ROUND-OFF FLOOR OF SMALL CURRENTS IN DENSITY VARIABLES

1. Premises and conventions

• One mesh edge of length h joins node 0 at x = 0 to node 1 at x = h. The x axis points from node 0 to node 1.
• q > 0 is the elementary charge, ψ the electrostatic potential, n > 0 the electron density, V = kT/q the thermal voltage.
• On the edge the temperature T, the diffusion coefficient D and the current density J are constant, and ψ is linear in x.
• Boltzmann statistics and the Einstein relation D = μV hold, with μ the mobility.
• J is the conventional electron current density, positive along +x.
• Each stored density carries a relative error: n₀(1 + ε₀) and n₁(1 + ε₁), with |ε₀| ≤ u, |ε₁| ≤ u and u < 1. The potentials and all arithmetic after storage are taken as free of error.

Define d = (ψ₁ − ψ₀)/V, the slope g = d/h, and the Bernoulli function B(d) = d/(exp(d) − 1) with B(0) = 1.

2. The edge current

Drift and diffusion give

J = −qμn dψ/dx + qD dn/dx = qD (dn/dx − g n).

Multiply by exp(−gx)/(qD). The right side becomes a total derivative:

d/dx [n exp(−gx)] = (J/(qD)) exp(−gx).

Integrate from 0 to h, for g ≠ 0:

n₁ exp(−d) − n₀ = (J/(qD)) (1 − exp(−d))/g.

Multiply by exp(d) and solve for J, with g = d/h:

J = (qD/h) [n₁ − n₀ exp(d)] d/(exp(d) − 1).

From the definition, B(−d) = d exp(d)/(exp(d) − 1) = exp(d) B(d). Hence the Scharfetter-Gummel form

J = (qD/h) [n₁B(d) − n₀B(−d)].   (1)

For g = 0 direct integration gives J = qD(n₁ − n₀)/h, which is (1) with B(0) = 1.

Name the two terms S₁ = n₁B(d) and S₀ = n₀B(−d). Both are positive, and

J = (qD/h)(S₁ − S₀).   (2)

At J = 0 they are equal: S₁ = S₀ = S. The size S is n₁B(d), with the density of node 1. Written with the density of node 0, the same size is n₀B(−d).

3. Error of the current

Put the stored densities into (1) and subtract the error-free current:

δJ = (qD/h)(S₁ε₁ − S₀ε₀).   (3)

Add and subtract S₀ε₁ in the bracket:

δJ = Jε₁ + (qD S₀/h)(ε₁ − ε₀).

The first part is a relative error of J and vanishes with J. The second part does not contain J. It vanishes if both densities carry the same relative error.

Since S₀ and S₁ are positive, |δJ| is largest for ε₁ = u, ε₀ = −u, or for both signs reversed. The largest error is

E = u qD (S₀ + S₁)/h.   (4)

By (2), S₁ = S₀ + Jh/(qD), so

E = 2u qD S₀/h + uJ.   (5)

At zero current this leaves the floor

E₀ = 2u qD S/h = 2u qD n₁B(d)/h.   (6)

At zero current |δJ| is at most E₀, and it equals E₀ when the two relative errors have size u and opposite signs.

If the products S₀ and S₁ carry relative errors bounded by η, from the densities and the Bernoulli factors together, (3) to (6) hold with η in place of u.

4. Effect of refinement

Hold n₀, D, u and the slope g fixed and shorten the edge. Then d = gh, and for g ≠ 0

E₀(h) = 2u qD n₀B(−gh)/h = 2u qD n₀ g/(1 − exp(−gh)).   (7)

Its derivative is

dE₀/dh = −2u qD n₀ g² exp(−gh)/(1 − exp(−gh))² < 0.

So refinement raises the floor for either sign of g. As h → 0, 1 − exp(−gh) → gh to leading order, and

h E₀(h) → 2u qD n₀.

The growth as 1/h is therefore the limit |d| → 0. For g = 0 it holds at every h. For g > 0 and gh → ∞, (7) tends to the constant 2u qD n₀g.

With J also held fixed, (5) adds the constant uJ, so E has the same growth as h → 0.

5. Relative error and the quasi-Fermi step

Let φ be the electron quasi-Fermi potential, n = nᵢ exp((ψ − φ)/V), with the same intrinsic density nᵢ at both nodes. Then

S₁/S₀ = (n₁/n₀) exp(−d) = exp(δ),   δ = −(φ₁ − φ₀)/V.

Divide (4) by the magnitude of (2), for J ≠ 0:

E/|J| = u (exp(δ) + 1)/|exp(δ) − 1| = u coth(|δ|/2).   (8)

The bound reaches 100 percent at |δ| = 2 artanh(u), which tends to 2u as u → 0. A quasi-Fermi step smaller than this, in units of V, does not fix the sign of the computed current.

The loss comes from the choice of variables. Write (2) as

J = (qD S₀/h)(exp(δ) − 1)

and store δ itself with relative error ε, |ε| ≤ u. Let S₀ carry the relative error ε₀, and evaluate exp(δ) − 1 as one function without error. To first order in the errors,

δJ/J = ε₀ + ε δ exp(δ)/(exp(δ) − 1) = ε₀ + B(−δ) ε.

As δ → 0, B(−δ) → 1, and the first-order bound tends to 2u. It contains no 1/δ.

The change of variables from the densities to δ is shown by the two bounds on |δJ/J|, plotted against δ > 0 for the same u = 5.96 × 10⁻⁸. With stored densities the bound grows as δ shrinks and reaches 1 at δ = 1.19 × 10⁻⁷. With δ itself stored it levels off at 2u.

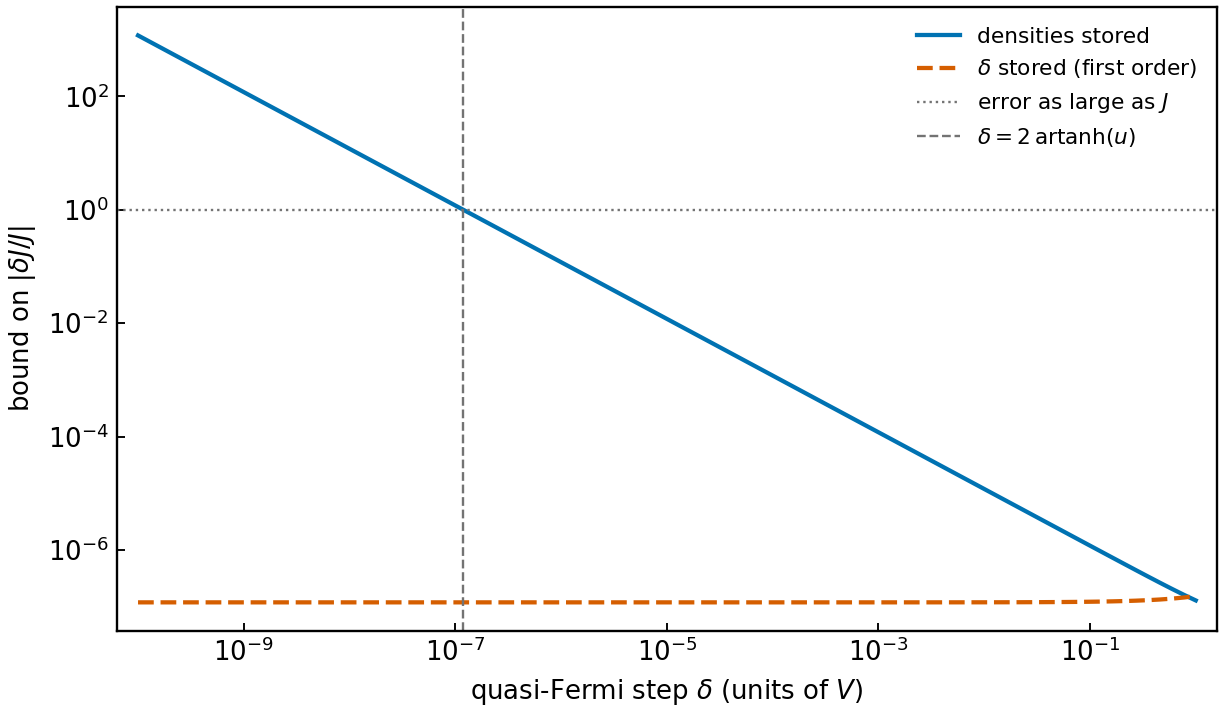

6. Illustration: subthreshold Ge transistor, current evaluated at the source

Model. Node 0 lies in the source and node 1 one edge towards the channel. The temperature is 300 K. The following are assumed:

• electron density at node 0: 10¹⁸ cm⁻³
• diffusion coefficient: 40 cm²/s
• potential step ψ₁ − ψ₀: −5 mV
• current density: −0.1 A/cm², negative because electrons move along +x

The static dielectric constant of Ge is εᵣ = 16.2 (compiled value, 300 K, Ioffe Institute). With ε₀ᵥ the vacuum permittivity, the Debye length at node 0 is

L = √(εᵣε₀ᵥV/(qn₀)) = 4.81 nm.

The edge is set to h = L/5 = 0.962 nm.

Terms. The scaled potential step is d = −0.193, so S₀ = n₀B(−d) = 9.06 × 10¹⁷ cm⁻³. The current corresponds to |δ| = 1.66 × 10⁻⁹.

Errors. Rounding to nearest with a significand of p bits, without overflow or underflow, gives u = 2⁻ᵖ. Equation (5) then yields:

p = 24: u = 5.96 × 10⁻⁸, E = 7.20 A/cm², E/|J| = 72.0
p = 53: u = 1.11 × 10⁻¹⁶, E = 1.34 × 10⁻⁸ A/cm², E/|J| = 1.34 × 10⁻⁷

With p = 24 the bound exceeds |J|, so density errors within the premises can reverse the sign of the source current. With p = 53 the bound is below 1 % of |J|.

Refinement. Halve the edge at the same n₀, g and J. For p = 24 the bound rises to 15.1 A/cm², a factor of 2.10. The factor exceeds 2 because ψ falls along the edge: B(−d) grows as |d| shrinks.

Choice of edge. By (4), E ≤ τ|J| requires S₀ + S₁ ≤ τ|J|h/(u qD). For τ = 1 %, p = 24 and the same J, h and D, the sum may be at most 2.52 × 10¹⁴ cm⁻³. At the source edge it is 1.81 × 10¹⁸ cm⁻³. In this model, p = 24 meets the tolerance on an edge whose two terms are smaller by a factor of at least 7200.